Diffusion on a curved manifold: the spectrum of the sphere and the curvature correction

1. Premises and conventions

A particle moves on a d-dimensional manifold M with local coordinates x^1, …, x^d and metric tensor g_ij. The inverse of the metric is g^ij, its determinant is g, and the volume element is dV = √g dx^1…dx^d. We write ∂_i for ∂/∂x^i and sum over repeated tensor indices. The derivation rests on four premises.

(i) M is smooth, connected and compact, has no boundary, and carries a positive definite metric that does not depend on time.

(ii) The position of the particle is a Markov process, and probability is conserved locally. The probability of finding the particle in dV is p dV, so the density p is a scalar.

(iii) No force acts, and the probability current obeys Fick's law with one positive constant D for all points and directions: J^i = −D g^ij ∂_j p.

(iv) At t = 0 the particle is at a given point O.

The average of a function f on M is ⟨f⟩ = ∫ f p dV. The geodesic distance s of a point from O is the length of the shortest path in M that joins the two, and ⟨s²⟩ is the geodesic mean square displacement.

The sign of the curvature is fixed as follows. In an orthonormal frame, R_ikjm e^i n^k e^j n^m is the sectional curvature of the plane spanned by the orthogonal unit vectors e and n. The Ricci tensor is R_km = δ^ij R_ikjm, and the scalar curvature is R = δ^km R_km. On a d-dimensional sphere of radius a every sectional curvature equals 1/a², so that

R_ikjm = (δ_ij δ_km − δ_im δ_kj)/a²,   R_km = (d − 1)δ_km/a²,   R = d(d − 1)/a².   (1)

For the ordinary sphere, d = 2, this gives R = 2/a².

2. The covariant diffusion equation

A small coordinate cell contains the probability p√g dx^1…dx^d. The probability that crosses a face of constant x^i in unit time is √g J^i multiplied by the differentials of the other coordinates. By premise (ii) the content of the cell changes by the net flow through its faces:

∂(√g p)/∂t + ∂_i(√g J^i) = 0.

We insert Fick's law and divide by √g, which is independent of time. The result is the covariant equation of free diffusion,

∂p/∂t = D Δp,   Δp ≡ g^(−1/2) ∂_i(g^(1/2) g^ij ∂_j p),   (2)

where Δ is the Laplace–Beltrami operator.

To display (2) as a Fokker–Planck equation, introduce the density per unit coordinate volume, ρ = √g p. The product rule gives √g g^ij ∂_j p = ∂_j(g^ij ρ) − p ∂_j(√g g^ij), and hence

∂ρ/∂t = −∂_i(v^i ρ) + D ∂_i∂_j(g^ij ρ),   v^i = D g^(−1/2) ∂_j(g^(1/2) g^ij).   (3)

The coordinates therefore have the diffusion matrix D g^ij and a drift v^i that is determined by the metric, although no force acts.

Under premise (i), the existence theorem for the heat kernel guarantees that (2) has a unique solution starting from the point O. This solution is smooth and positive for t > 0, and for every continuous f the average ⟨f⟩ tends to f(O) as t → 0.

3. The evolution of averages

Let f and h be smooth real functions on M. Since M has no boundary, integration by parts produces no surface term:

∫ f Δh dV = −∫ g^ij (∂_i f)(∂_j h) dV = ∫ h Δf dV.   (4)

The middle expression is independent of the coordinates for every f. It follows that Δh is a scalar and that (2) has the same form in all coordinate systems.

Setting f = 1 and h = p in (4) shows that ∫ p dV stays equal to 1. Setting f = h = ψ, with Δψ = −λψ, shows that λ ∫ ψ² dV is the integral of the squared gradient of ψ. Thus λ ≥ 0, and λ = 0 requires ψ to be constant on the connected manifold. The stationary density is consequently uniform, and each of the other eigenfunctions decays at its own rate Dλ.

Next we differentiate ⟨f⟩ with respect to time, use (2), and move Δ from p to f by means of (4):

d⟨f⟩/dt = D ∫ f Δp dV = D ⟨Δf⟩.   (5)

The function Δf is again smooth, so the step can be repeated. The k-th time derivative of ⟨f⟩ is D^k ⟨Δ^k f⟩, and as t → 0 it tends to D^k (Δ^k f)(O). Taylor's theorem with the Lagrange remainder then gives, for every N,

⟨f⟩ = Σ_(k=0…N) [(Dt)^k/k!] (Δ^k f)(O) + r_N,

|r_N| ≤ [(Dt)^(N+1)/(N + 1)!] max |Δ^(N+1) f|.   (6)

The bound holds because p is positive and normalized, so that an average cannot exceed the maximum of the averaged function; this maximum is finite because M is compact. Equation (5) will give the relaxation on the sphere, and (6) the short-time behaviour on a general manifold.

4. The spectrum of the sphere

On a sphere of radius a we use the polar angle θ, measured from O, and the azimuth φ. The metric has the components g_θθ = a² and g_φφ = a² sin²θ, with no cross term, and √g = a² sin θ. The operator in (2) becomes

Δp = (1/a²) [ (1/sin θ) ∂/∂θ (sin θ ∂p/∂θ) + (1/sin²θ) ∂²p/∂φ² ].   (7)

The drift in (3) is v^θ = (D/a²) cot θ and v^φ = 0. It points from either pole toward the equator, where the circles of latitude are longest.

Both the operator and the initial condition are invariant under rotations about the axis through O. By uniqueness, p does not depend on φ. In the variables

z = cos θ,   τ = Dt/a²,

the diffusion equation reads

∂p/∂τ = Lp,   Lp ≡ ∂/∂z [ (1 − z²) ∂p/∂z ].   (8)

Acting on a power of z, the operator L gives

L z^l = −l(l + 1) z^l + l(l − 1) z^(l−2).

In the basis 1, z, z², … it is therefore triangular, with the distinct diagonal entries −l(l + 1). For each l = 0, 1, 2, … there is one polynomial eigenfunction of degree l, up to a constant factor. By the symmetry (4), eigenfunctions with different eigenvalues are orthogonal on −1 ≤ z ≤ 1. Orthogonal polynomials with constant weight on this interval are the Legendre polynomials P_l, which we normalize by P_l(1) = 1:

L P_l = −l(l + 1) P_l,   ∫_(−1)^1 P_l P_k dz = 2δ_lk/(2l + 1).   (9)

Polynomials are dense among the square-integrable functions on the interval, so the P_l form a complete set of axially symmetric eigenfunctions. When dependence on φ is admitted, the eigenfunctions of (7) are the spherical harmonics Y_lm, with m = −l, …, l. They are complete on the sphere and have the same eigenvalue as P_l, which is proportional to Y_l0. The relaxation rates of the sphere are thus

γ_l = l(l + 1) D/a²,   l = 0, 1, 2, …,   (10)

and the rate γ_l is (2l + 1)-fold degenerate.

Now choose f = P_l(cos θ) in (5). By (9), d⟨P_l⟩/dt = −γ_l ⟨P_l⟩, and by premise (iv) the initial value is P_l(1) = 1. Hence

⟨P_l(cos θ)⟩ = exp[−l(l + 1) Dt/a²].   (11)

These averages determine the density. Write p = Σ b_l P_l(z) and average P_l with the area element a² dz dφ. Orthogonality gives ⟨P_l⟩ = 4πa² b_l/(2l + 1), so that

p(θ, t) = [1/(4πa²)] Σ_(l=0…∞) (2l + 1) P_l(cos θ) exp[−l(l + 1)τ].   (12)

Since |P_l| ≤ 1, the series converges uniformly in θ for every t > 0. At long times it approaches the uniform density 1/(4πa²), and the slowest deviation decays at the rate γ_1 = 2D/a².

The case l = 1 of (11) also gives the displacement measured along the straight chord through the embedding space. The chord length c satisfies c² = 2a²(1 − cos θ), and therefore

⟨c²⟩ = 2a² [1 − exp(−2τ)] = 4Dt − 4(Dt)²/a² + O(t³).   (13)

5. The curvature correction on a general manifold

To obtain ⟨s²⟩ through second order in t from (6), we need Δs² and Δ²s² at O. Both are determined by the metric near O, and we compute them in Riemann normal coordinates.

Choose an orthonormal frame e_1, …, e_d at O. The point reached after an arc length s along the geodesic with initial unit tangent n is given the coordinates x^i = s n^i. In a sufficiently small ball around O these are smooth coordinates, the radial geodesics are shortest paths, and s² = Σ (x^i)². By Gauss's lemma the gradient of s is the unit tangent of the radial geodesic, which means

g^ij ∂_j s² = 2x^i.   (14)

The metric in these coordinates follows from the separation of neighbouring geodesics. Consider the family x = s(n + εe_i). Its derivative with respect to ε at ε = 0 is the vector s ∂/∂x^i, and as a variation through geodesics this vector obeys the Jacobi equation. Express the d vectors so obtained in the frame parallel-transported from O, and let them be the columns of a matrix A(s). The Jacobi equation and its initial conditions are

d²A/ds² + K A = 0,   A = 0 and dA/ds = 1 at s = 0,

where 1 is the unit matrix and K is the symmetric matrix K_ij = R_ikjm n^k n^m. The equation shows that the second derivative of A vanishes at s = 0. Differentiating it once shows that the third derivative there is −K(0). Thus

A/s = 1 − (s²/6) K(0) + O(s³).

The columns of A/s are the coordinate basis vectors ∂/∂x^i, and their scalar products are the components of the metric. Furthermore √g = det(A/s), and to first order the determinant of a matrix close to the unit matrix is one plus the trace of the deviation. With the curvature evaluated at O, we find

g_ij = δ_ij − (1/3) R_ikjm x^k x^m + O(s³),

√g = 1 − (1/6) R_km x^k x^m + O(s³).   (15)

Now insert (14) in the definition of Δ:

Δs² = g^(−1/2) ∂_i(2x^i g^(1/2)) = 2d + 2x^i ∂_i ln √g.

By (15), the leading term of ln √g is −(1/6) R_km x^k x^m. The operator x^i ∂_i multiplies a homogeneous polynomial by its degree, here 2, so that

Δs² = 2d − (2/3) R_km x^k x^m + O(s³).   (16)

At O the metric equals δ_ij and its first derivatives vanish. At that point Δ therefore reduces to the sum of the second derivatives ∂_i∂_i. Applied to R_km x^k x^m, this sum gives twice the trace of the Ricci tensor, 2R. The remainder in (16) is a smooth function whose Taylor series starts at third order, and it contributes nothing at O. Hence

(Δs²)(O) = 2d,   (Δ²s²)(O) = −(4/3) R.   (17)

Before using (6) we must take into account that it requires a function smooth on all of M, whereas s² need not be smooth far from O. On the sphere, for instance, s² has a conical tip at the antipode. Choose a smooth function χ, with 0 ≤ χ ≤ 1, that equals 1 near O and vanishes outside a closed ball contained in the domain of the normal coordinates. Then χs² is smooth on M and coincides with s² near O, so it has the values (17). If s_max is the largest distance from O on the compact manifold, the difference between the two functions satisfies

0 ≤ s² − χs² ≤ s_max² (1 − χ).

The function 1 − χ is smooth and vanishes in a neighbourhood of O. Every term of the sum in (6) is zero for it, and its average is O(t^(N+1)) for every N. Because p is positive, ⟨s²⟩ and ⟨χs²⟩ then differ by an amount that vanishes faster than any power of t.

We may therefore apply (6) with N = 2 to χs² and use the result for s². The term k = 0 vanishes, the term k = 1 is 2d Dt, and the term k = 2 is (1/2)(Dt)² × (−4R/3). The geodesic mean square displacement is

⟨s²⟩ = 2d Dt − (2/3) R (Dt)² + O(t³),   (18)

where R is the scalar curvature at the starting point. Equation (18) is an asymptotic expansion for t → 0 at fixed metric and fixed D, valid under premises (i) to (iv).

The first term is independent of the curvature. The second arises from the volume element (15): for R > 0 a small geodesic ball contains less volume than a Euclidean ball of the same radius, the mean outward drift is weaker, and the spreading is slowed. For R < 0 the spreading is accelerated. If an apparent diffusion coefficient is defined by the relation of flat space, D_app = ⟨s²⟩/(2dt), then

D_app/D = 1 − R Dt/(3d) + O(t²).   (19)

6. The geodesic displacement on the sphere

On the sphere s = aθ, d = 2 and R = 2/a², so (18) predicts ⟨θ²⟩ = 4τ − (4/3)τ² + O(τ³). The spectrum provides an independent derivation of this result, together with the next term.

Let w = 1 − cos θ. Inverting the series w = θ²/2 − θ⁴/24 + θ⁶/720 − … gives

θ² = 2w + (1/3) w² + (4/45) w³ + O(w⁴).   (20)

The remainder divided by w⁴ is continuous for 0 < θ ≤ π and has a finite limit at θ = 0, so it is bounded on the whole sphere. The function w⁴ vanishes to eighth order at O, and each application of Δ lowers that order by at most two. By (6), ⟨w⁴⟩ = O(τ⁴), and the average of the remainder is of this order too.

The lower powers of w are combinations of Legendre polynomials:

w = 1 − P_1,

w² = 4/3 − 2P_1 + (2/3) P_2,

w³ = 2 − (18/5) P_1 + 2P_2 − (2/5) P_3.

According to (11), averaging replaces P_1, P_2 and P_3 by exp(−2τ), exp(−6τ) and exp(−12τ). Expanding the exponentials, we obtain

⟨w⟩ = 2τ − 2τ² + (4/3)τ³ + O(τ⁴),

⟨w²⟩ = 8τ² − (64/3)τ³ + O(τ⁴),

⟨w³⟩ = 48τ³ + O(τ⁴).

In the average of (20), the coefficient of τ² is −4 + 8/3 = −4/3, and that of τ³ is 8/3 − 64/9 + 64/15 = −8/45. Multiplication by a² gives

⟨s²⟩ = 4Dt − (4/3)(Dt)²/a² − (8/45)(Dt)³/a⁴ + O(t⁴),   (21)

in agreement with (18). Comparison with (13) shows that the chord and the geodesic distance have the same leading term, while the second-order correction for the chord is three times as large.

To find ⟨s²⟩ at all times, we average u(z) = θ² = (arccos z)² with the density (12). Uniform convergence allows integration term by term:

⟨s²⟩ = a² Σ_(l=0…∞) (l + 1/2) I_l exp[−l(l + 1)τ],   I_l = ∫_(−1)^1 u P_l dz.   (22)

Two integrations by parts give I_0 = ∫_0^π θ² sin θ dθ = π² − 4. For the other coefficients, let a prime denote d/dz, so that u′ = −2θ/sin θ, and define

B_l = ∫_(−1)^1 u′ P_l dz = −2 ∫_0^π θ P_l(cos θ) dθ.

Direct integration gives B_0 = −π² and B_1 = 4. In the variable z, the identity d²u/dθ² = 2 reads [(1 − z²)u′]′ + zu′ = 2. We multiply it by P_l with l ≥ 1 and integrate. The right side gives zero by orthogonality. In the first term on the left we integrate by parts, and there is no boundary term because (1 − z²)u′ = −2θ sin θ vanishes at both ends. This leaves

∫_(−1)^1 u′ [zP_l − (1 − z²)P_l′] dz = 0.

The recurrence relations of the Legendre polynomials give

(2l + 1)[zP_l − (1 − z²)P_l′] = (l + 1)² P_(l+1) − l² P_(l−1),

and so (l + 1)² B_(l+1) = l² B_(l−1). A further recurrence relation is (2l + 1)P_l = [P_(l+1) − P_(l−1)]′, in which the bracket vanishes at z = ±1. Inserting it in I_l and integrating by parts, we find

I_l = [B_(l−1) − B_(l+1)]/(2l + 1) = B_(l−1)/(l + 1)².

Thus I_1 = −π²/4, I_2 = 4/9 and I_(l+2) = l² I_l/(l + 3)². Since Γ(y + 1) = yΓ(y) and Γ(1/2) = √π, the recursion and both starting values are satisfied by

I_l = (−1)^l (π/4) [Γ(l/2)/Γ((l + 3)/2)]²,   l ≥ 1.   (23)

Equations (22) and (23) give the geodesic mean square displacement for every t > 0. As t → ∞ the terms with l ≥ 1 decay, and

⟨s²⟩ → (π² − 4) a²/2.   (24)

7. Illustration: an adatom on a gold nanoparticle

We model an adatom on a gold particle of diameter 5 nm as a point diffusing freely on a smooth, fixed sphere of radius a = 2.5 nm. The surface diffusion coefficient is an assumed parameter, D = 0.1 nm²/ns, the same at all points and in all directions. The following numbers are results of this model.

The scalar curvature is R = 2/a² = 0.320 nm⁻², and the unit of time is a²/D = 62.5 ns. By (10), the first three relaxation times are 1/γ_1 = 31.25 ns, 1/γ_2 = 10.42 ns and 1/γ_3 = 5.208 ns.

The table compares the flat-space value 4Dt, the two terms of (18), the sum (22) carried to l = 40, and the mean square chord from the closed form in (13). The last four columns are in nm².

t (ns) | τ | 4Dt | two terms of (18) | sum (22) | chord (13)
2 | 0.0320 | 0.800 | 0.791 | 0.791 | 0.775
10 | 0.160 | 4.000 | 3.787 | 3.781 | 3.423
20 | 0.320 | 8.000 | 7.147 | 7.094 | 5.909
50 | 0.800 | 20.000 | 14.667 | 13.729 | 9.976

At t = 10 ns, equation (11) gives ⟨P_1⟩ = 0.726 and ⟨P_2⟩ = 0.383. The curvature term in (19) lowers the apparent diffusion coefficient at this time by 5.33 %, and the sum (22) gives a reduction of 5.46 %. The two terms of (18) exceed the sum by 0.0053 nm², of which the cubic term in (21) accounts for 0.0046 nm².

For times long compared with 1/γ_1 the adatom is distributed uniformly over the model particle. The mean square chord then tends to 2a² = 12.5 nm², and by (24) the geodesic mean square displacement tends to 18.3 nm², which corresponds to a root mean square distance of 4.28 nm along the surface.

For how long does the curvature correction in (18) describe the spreading? The plot follows the four quantities of the table in time, for a = 2.5 nm and D = 0.1 nm²/ns, and shows that the two terms of (18) stay close to the sum (22) well after the flat-space value has left it, exceeding the sum by 0.74 % at 20 ns and by 6.8 % at 50 ns. Later they pass through a spurious maximum, whereas the sum rises steadily toward the limit (24) and the mean square chord levels off at the lower value 2a².

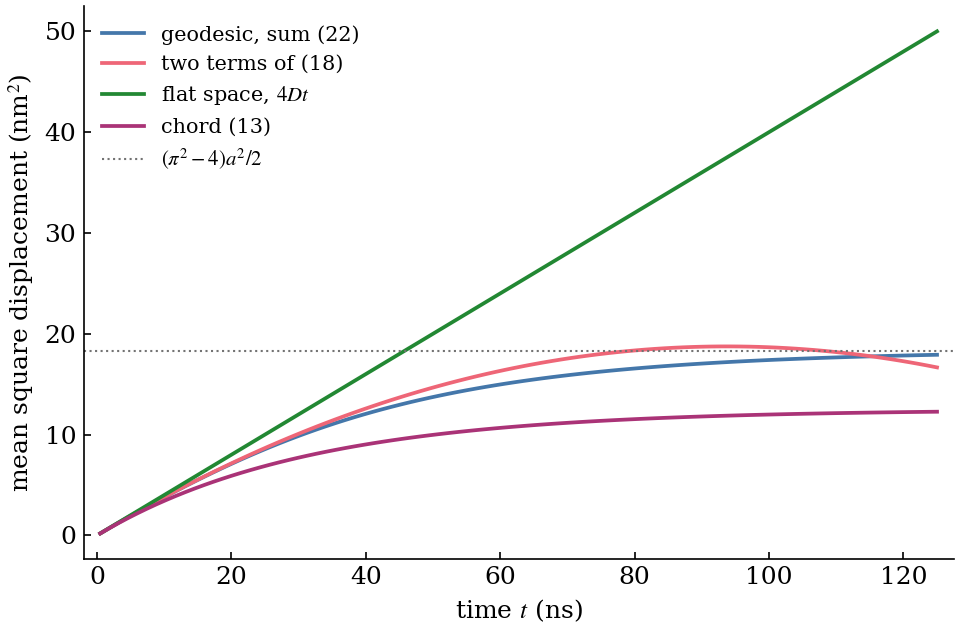

